The overlap of two atomic orbitals is an integral over all space, but a good choice of slices reduces it to the area under one curve. A Slater orbital decays as $e^{-\zeta r}$, so for two equal orbitals the product of the exponentials is $e^{-\zeta(r_a+r_b)}$, where $r_a$ and $r_b$ are the distances to the two nuclei. This factor is constant wherever $s=r_a+r_b$ is constant, that is, on an ellipsoid with the nuclei as its foci. We therefore cut space into thin ellipsoidal shells, add up the overlap within each, and plot it against $s$. Here this is done for p orbitals standing side by side, as in the pi bonds of ethylene (C, 1.34 Å) and planar disilene (Si, 2.15 Å).

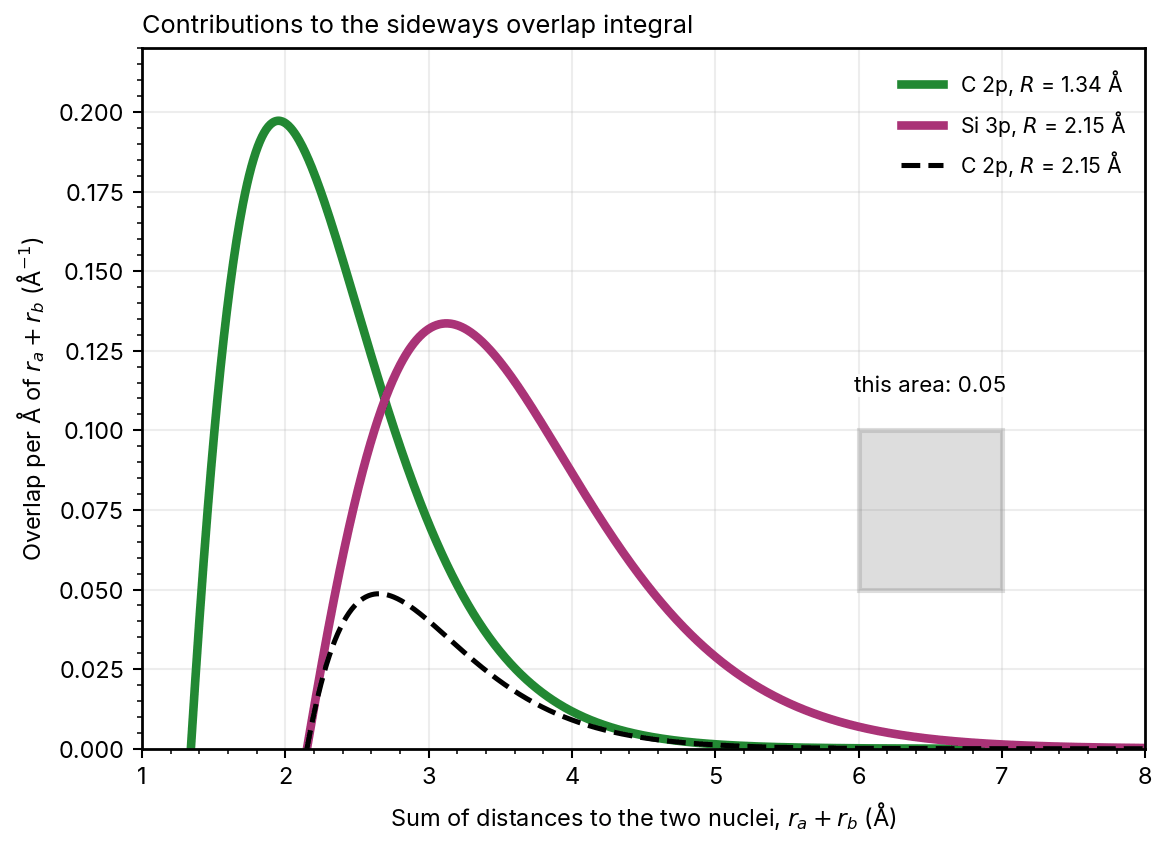

Each curve starts where $s$ equals the internuclear distance $R$, since no point in space has a smaller $s$. There the shell has collapsed onto the line between the nuclei, which lies in the nodal plane of both orbitals, so the contribution is zero.

The total overlap $S$ is the area under the curve, and peak height times width at half height estimates it quickly. The green curve is about 1.25 Å wide at half its height, so

$$S\approx 0.20\ \text{Å}^{-1}\times 1.25\ \text{Å}=0.25,$$

or five grey rectangles. The full integral gives 0.27, because the long tail holds more than the estimate allows.

The method has two settings, the distance and the orbital. To see what each does, change one at a time. From green to dashed, only $R$ grows: the carbon orbital stays the same, and little more than one rectangle of area survives. From dashed to magenta, $R$ is fixed and silicon 3p replaces carbon 2p. Repeat the height-times-width estimate for the magenta curve and compare it with the green one. The larger orbital has made good almost all that the longer distance took away, with a lower peak but a broader spread.